Dear Marta,

When a CH₂F₂/CF₄ plasma etches silicon nitride, hydrogen and silicon both carry fluorine away. What remains, per carbon atom, is the supply from which a fluorocarbon film can grow. For feed molecules CₐF_bH_c the result is

F/C = (Σ xᵢbᵢ − Σ xᵢcᵢ − 2h − 4s) / Σ xᵢaᵢ.

It follows from atom conservation and a short list of premises about where the atoms leave.

1. WHAT IS COUNTED

Let Φ be the number of carbon-bearing feed molecules that enter the chamber per unit time. Species i has the formula C_aᵢF_bᵢH_cᵢ with aᵢ ≥ 1, and it makes up the mole fraction xᵢ of this stream, so Σ xᵢ = 1. Hydrogen gas is counted separately: h molecules of H₂ enter for each carbon-bearing molecule. Likewise, s silicon atoms leave the etched solid for each carbon-bearing molecule fed. Both h and s are therefore ratios of two rates, with Φ in the denominator.

I write the feed averages as

⟨a⟩ = Σ xᵢaᵢ,  ⟨b⟩ = Σ xᵢbᵢ,  ⟨c⟩ = Σ xᵢcᵢ.

These are the mean numbers of carbon, fluorine and hydrogen atoms in a carbon-bearing feed molecule.

The premises are these.

(P1) The discharge is in a steady state. The numbers of atoms held in the gas and in the reacting surface layers do not change with time. Film that accumulates is counted as an outlet, not as part of this constant inventory.

(P2) All hydrogen leaves as HF.

(P3) All silicon removed from the solid leaves as SiF₄.

(P4) The solid supplies no carbon, fluorine or hydrogen, and its other atoms leave without binding any of these three. For Si₃N₄ this means that nitrogen leaves as N₂.

(P5) The feed is the sole source of carbon, fluorine and hydrogen.

Everything that leaves in a form other than HF, SiF₄ or N₂ I call the remainder. It comprises the growing film and the pumped fluorocarbons, together with any pumped F or F₂. The ratio r = F/C refers to this whole remainder. Section 6 shows how it is related to the composition of the film alone.

2. WHY THE REACTION PATHS DROP OUT

Let nⱼ be the number of particles of species j in the inventory. Species j enters at the rate Iⱼ, leaves at the rate Oⱼ, and takes part in reactions k with rates w_k. If νⱼₖ is the net number of particles of j made in one event of reaction k, then

dnⱼ/dt = Iⱼ − Oⱼ + Σₖ νⱼₖ w_k.    (1)

The sum includes gas reactions and surface reactions. Solid consumed at the receding nitride surface counts as an inflow.

Choose one element and let eⱼ be the number of its atoms in species j. Multiply (1) by eⱼ and sum over j:

d(Σⱼ eⱼnⱼ)/dt = Σⱼ eⱼIⱼ − Σⱼ eⱼOⱼ + Σₖ w_k (Σⱼ eⱼνⱼₖ).    (2)

A chemical reaction, whether dissociation, ionization, recombination or etching, conserves the atoms of each element. The last bracket is therefore zero for every k. Under P1 the left side is zero as well, which leaves

atoms of the element entering = atoms of the element leaving.    (3)

The rates w_k have vanished. Electron density, degree of dissociation and surface reaction probabilities can change r through s, or by changing which outlets are used, but they do not appear separately in the atom count.

3. THE BALANCES

Apply (3) to one element at a time, and divide each rate by Φ so that all quantities are per carbon-bearing feed molecule.

Hydrogen. The carbon-bearing feed brings ⟨c⟩ atoms and the added H₂ brings 2h. By P2 every one of them leaves in an HF molecule, which holds one hydrogen atom. Hence

HF leaving = ⟨c⟩ + 2h.    (4)

Each HF also holds one fluorine atom, so (4) is the amount of fluorine removed by hydrogen.

Silicon. The solid gives up s atoms, and by P3 each leaves in one SiF₄ molecule:

SiF₄ leaving = s.    (5)

Each of these molecules holds four fluorine atoms, so silicon removes 4s.

Nitrogen. By P4 it leaves as N₂ and takes no fluorine, hydrogen or carbon. Its balance fixes the N₂ outflow and does not affect r.

Carbon. The feed brings ⟨a⟩ atoms. None of the three named products contains carbon, so all of it belongs to the remainder:

carbon in remainder = ⟨a⟩.    (6)

Fluorine. The feed brings ⟨b⟩ atoms. They are divided among HF, SiF₄ and the remainder:

⟨b⟩ = (⟨c⟩ + 2h) + 4s + fluorine in remainder.    (7)

Solve (7) for the last term and divide by (6). Since every aᵢ is at least 1, ⟨a⟩ is not zero, and

r = (⟨b⟩ − ⟨c⟩ − 2h − 4s) / ⟨a⟩.    (8)

This is the stated result.

The coefficients can be read directly. One added H₂ per feed molecule lowers r by 2/⟨a⟩, because it makes two HF. One silicon atom per feed molecule lowers r by 4/⟨a⟩. In this budget, two H₂ molecules and one etched silicon atom have the same effect.

4. WHEN THE PREMISES CAN BE MET

The remainder cannot contain a negative number of fluorine atoms. Equation (8) therefore carries the condition

⟨c⟩ + 2h + 4s ≤ ⟨b⟩.    (9)

If your inputs violate (9), there is too little fluorine to carry out all the hydrogen as HF and all the silicon as SiF₄. A negative value of r then signals that the inputs and the premises contradict each other.

For your mixture, condition (9) is also sufficient as far as atom counting goes. Let x be the mole fraction of CH₂F₂ in the carbon-bearing feed, so that CF₄ has the fraction 1 − x. Consider these balanced overall steps, which need not be elementary reactions:

CF₄ → C + 4F,                        1 − x times
CH₂F₂ → C + 2H + 2F,                 x times
H₂ → 2H,                             h times
H + F → HF,                          2x + 2h times
Si₃N₄ + 12F → 3SiF₄ + 2N₂,           s/3 times
C + 2F → CF₂,                        z times

The numbers on the right are events per carbon-bearing feed molecule. The first three steps release 2x + 2h hydrogen atoms, and the fourth consumes them all. The first two steps release 4(1 − x) + 2x = 4 − 2x fluorine atoms. Subtract those used in the last three steps, and the free fluorine is

4 − 2x − (2x + 2h) − 4s − 2z = 4 − 4x − 2h − 4s − 2z.    (10)

The free carbon is 1 − z. The remainder thus contains z molecules of CF₂ besides free carbon and free fluorine. Its total fluorine is (10) plus 2z, and its total carbon is (1 − z) + z = 1. The ratio is

r = 4 − 4x − 2h − 4s,    (11)

whatever the value of z. With z = 0, every outflow is nonnegative as soon as (11) is nonnegative. So whenever (9) holds, at least one set of steps satisfies all the premises. The cancellation of z shows on a concrete case what section 2 proved in general: forming CF₂ rearranges the remainder without changing its F/C ratio.

5. YOUR MIXTURE, AND HOW TO COUNT FLOWS

Equation (11) also follows directly from (8). For CF₄ the numbers are a = 1, b = 4, c = 0; for CH₂F₂ they are a = 1, b = 2, c = 2. Hence ⟨a⟩ = 1, ⟨b⟩ = 4 − 2x and ⟨c⟩ = 2x, so that

r = (4 − 2x) − 2x − 2h − 4s = 4(1 − x − h/2 − s).    (12)

Replacing CF₄ by CH₂F₂ acts twice. Each replaced molecule brings two fluorine atoms fewer, and its two hydrogen atoms remove two more. The total change is four fluorine atoms, as many as one etched silicon atom takes. A molecule of CH₂F₂ can just bind its own fluorine as HF, so it contributes one carbon atom and no net fluorine.

This is easiest to see in flows. Let Q₁, Q₂ and Q₃ be the molecules of CF₄, CH₂F₂ and H₂ entering per unit time, and let S be the silicon atoms removed per unit time. Then x = Q₂/(Q₁ + Q₂), h = Q₃/(Q₁ + Q₂) and s = S/(Q₁ + Q₂). Insert these into (12):

r = (4Q₁ − 2Q₃ − 4S) / (Q₁ + Q₂).    (13)

The flow Q₂ appears in the denominator alone. At fixed Q₁, Q₃ and S, differentiation gives

∂r/∂Q₂ = −r/(Q₁ + Q₂),
∂r/∂Q₁ = (4 − r)/(Q₁ + Q₂).    (14)

For r between 0 and 4, extra CH₂F₂ lowers the ratio and extra CF₄ raises it. The condition of fixed S matters. If a flow change also alters the etch rate, the additional change in r is −4/(Q₁ + Q₂) times the change in S.

Suppose you want a particular ratio r*. Solving (12) for the composition gives

x = 1 − r*/4 − h/2 − s.    (15)

Here s must be the silicon removal at the composition being sought. If s depends on x, (15) is an equation for x, to be solved together with the measured dependence s(x). A solution is usable if it lies between 0 and 1.

Two counting conventions deserve care.

First, your flow controllers may suggest mole fractions of the total gas, including H₂ and perhaps argon. Let g argon atoms enter per carbon-bearing molecule. The total number of gas particles fed is then 1 + h + g per carbon-bearing molecule. Total-gas fractions are yᵢ = xᵢ/(1 + h + g) for the carbon-bearing species and h/(1 + h + g) for H₂, while the silicon removal per gas particle is s/(1 + h + g). If all terms in (8) are expressed this way, numerator and denominator acquire the same factor, and r is unchanged. If yᵢ is combined with the original h and s, the scavenging terms 2h + 4s are too large by the factor 1 + h + g relative to the feed terms.

Second, if you mix molecules with different numbers of carbon atoms, mole fractions are not the weights for averaging their ratios. Define rᵢ = (bᵢ − cᵢ)/aᵢ for each feed gas. Since bᵢ − cᵢ = aᵢrᵢ, equation (8) becomes

r = Σ (xᵢaᵢ/⟨a⟩) rᵢ − (2h + 4s)/⟨a⟩.    (16)

The weight xᵢaᵢ/⟨a⟩ is the share of the carbon supplied by gas i. Take equal numbers of C₄F₈ and CH₂F₂ molecules, with h = s = 0. Their separate ratios are 2 and 0, and their carbon shares are 4/5 and 1/5, so r = 8/5. Averaging with mole fractions would give 1, which miscounts the atoms. For CF₄ and CH₂F₂ both molecules hold one carbon atom, so the two kinds of weight coincide.

6. FROM THE REMAINDER TO THE FILM

Equation (8) gives the supply available to the film. To find the film's own ratio, you need to know what the pump takes. Let a fraction φ of the remaining carbon enter the film, with 0 < φ < 1, and let the rest be pumped away. Write r_film for the fluorine atoms per carbon atom in the film. Write r_pump for all pumped fluorine in the remainder, including F and F₂, divided by the pumped carbon of the remainder.

Per remaining carbon atom, the film takes φ r_film fluorine atoms and the pump takes (1 − φ) r_pump. Their sum is r:

r = φ r_film + (1 − φ) r_pump.    (17)

Solving for the film ratio gives

r_film = r + [(1 − φ)/φ] (r − r_pump).    (18)

If the pumped part is richer in fluorine than the whole remainder, the film is poorer, and conversely. The two ratios r_film and r agree when r_pump = r. They also agree when the whole remainder enters the film. Since r_pump cannot be negative, (17) supplies the bound r_film ≤ r/φ. Thus r limits the film's fluorine content once φ is known, but it does not fix that content by itself.

7. IF HYDROGEN OR NITROGEN TAKES ANOTHER OUTLET

Two of the premises can be relaxed without repeating the whole derivation.

Suppose that a fraction η of the hydrogen leaves as HF and the rest as H₂. The fluorine removed by hydrogen is then η(⟨c⟩ + 2h), while the carbon balance is unchanged. Therefore

r_η = [⟨b⟩ − η(⟨c⟩ + 2h) − 4s] / ⟨a⟩,
r_η − r = (1 − η)(⟨c⟩ + 2h)/⟨a⟩.    (19)

Incomplete scavenging leaves more fluorine in the remainder. Equation (8) is the case η = 1.

For nitride there is a second possibility. Let u molecules of HCN leave per carbon-bearing feed molecule, while all other hydrogen still leaves as HF and all other nitrogen as N₂. Each HCN takes one carbon atom out of the remainder. It also takes one hydrogen atom that would otherwise have removed a fluorine atom. The carbon count falls by u and the fluorine count rises by u:

r_u = (⟨b⟩ − ⟨c⟩ − 2h − 4s + u) / (⟨a⟩ − u).    (20)

Subtracting (8) and using ⟨b⟩ − ⟨c⟩ − 2h − 4s = ⟨a⟩r gives

r_u − r = u(1 + r)/(⟨a⟩ − u).    (21)

The supply of each element limits u. Carbon requires u < ⟨a⟩ if a remainder with carbon is to exist, hydrogen requires u ≤ ⟨c⟩ + 2h, and nitrogen requires u ≤ 4s/3, because Si₃N₄ releases four nitrogen atoms for every three silicon atoms. For r ≥ 0 and u > 0, the HCN outlet raises the ratio. Its two effects, less carbon and less HF, act in the same direction.

8. FROM ETCHED THICKNESS TO SILICON LOADING

The quantity s can be obtained from a thickness measurement. During a chosen time, let the nitride recede uniformly by d over an exposed area A. If the solid contains n_Si silicon atoms per unit volume, the number removed is n_Si A d.

During the same time, let V be the combined standard volume of the carbon-bearing gases fed. I take 1 sccm to mean one cubic centimetre per minute of ideal gas at 273.15 K and 1 atm. The number density under these standard conditions is n₀ = p₀/(k_B T₀), so n₀V carbon-bearing molecules enter. Hence

s = n_Si A d / (n₀ V).    (22)

The volume of H₂ is left out of V, in keeping with the definition of s. At fixed flow and fixed etched thickness, s is proportional to the exposed area. This is the silicon loading: a larger open area removes more fluorine from the same feed.

9. NUMERICAL ILLUSTRATION

Take 60 sccm of CF₄, 40 sccm of CH₂F₂ and 10 sccm of H₂. A disk of diameter 300 mm is fully covered by a model nitride of composition Si₃N₄, with an assumed silicon density of 4.0 × 10²² cm⁻³. It recedes uniformly by 100 nm in one minute. All premises P1 to P5 are taken to hold, so the resulting ratio belongs to this model.

The carbon-bearing flow is 100 sccm. Therefore

x = 0.400,  h = 0.100.

The standard number density is n₀ = 2.69 × 10¹⁹ cm⁻³, so 2.69 × 10²¹ carbon-bearing molecules enter in one minute. The exposed area is 707 cm², from which 2.83 × 10²⁰ silicon atoms are removed in that minute. Equation (22) gives

s = 0.105.

The fluorine account per carbon-bearing feed molecule is then:

Supplied by CF₄ and CH₂F₂:     3.20
Removed by H from CH₂F₂:       0.800
Removed by H from added H₂:    0.200
Removed as SiF₄:               0.421
Left in the remainder:         1.78

Each feed molecule supplies one carbon atom, so the last entry is also the effective ratio: F/C = 1.78. With the same gases but no silicon removal, it would be 2.20. The difference is the effect of the silicon loading.

The plot below shows F/C against the CH₂F₂ flow, with CF₄ held at 60 sccm, H₂ at 10 sccm, and a fixed thickness of nitride removed per minute from the same disk along each curve. Extra CH₂F₂ lowers the ratio, while faster nitride removal shifts the whole curve down. The curves draw closer together as the CH₂F₂ flow grows, because the same silicon removal is then shared among more carbon atoms.

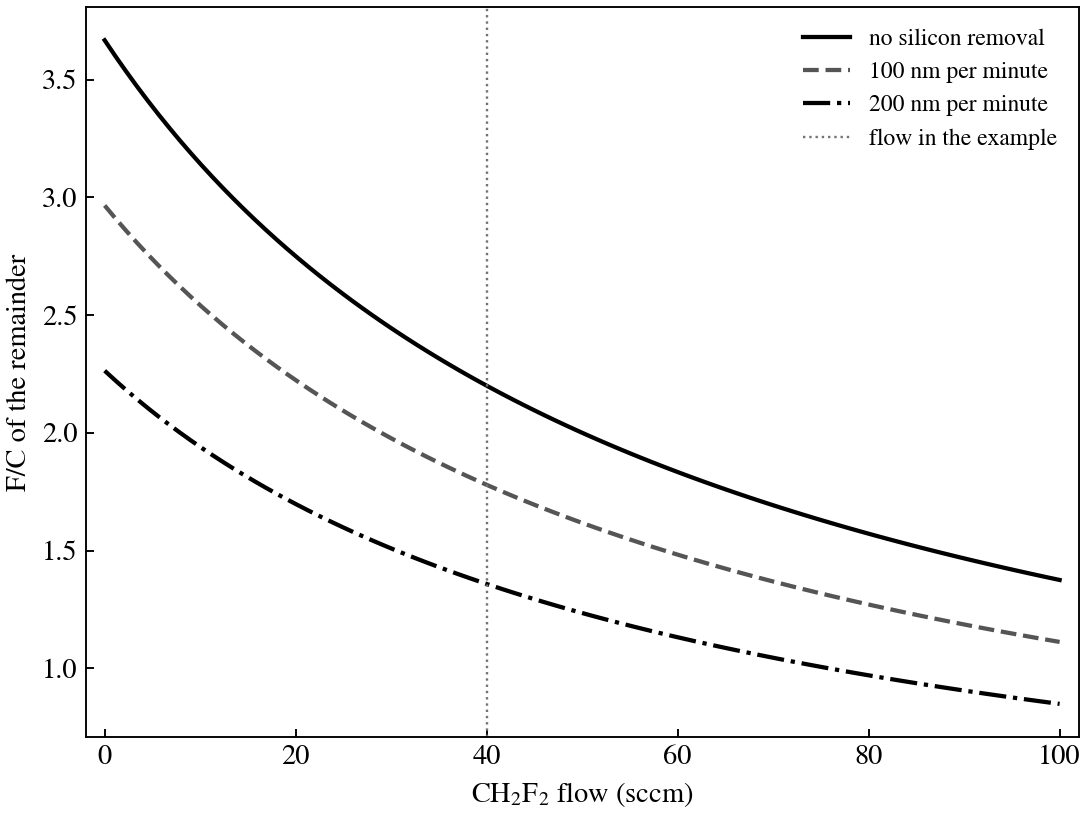

Yours,
Henrik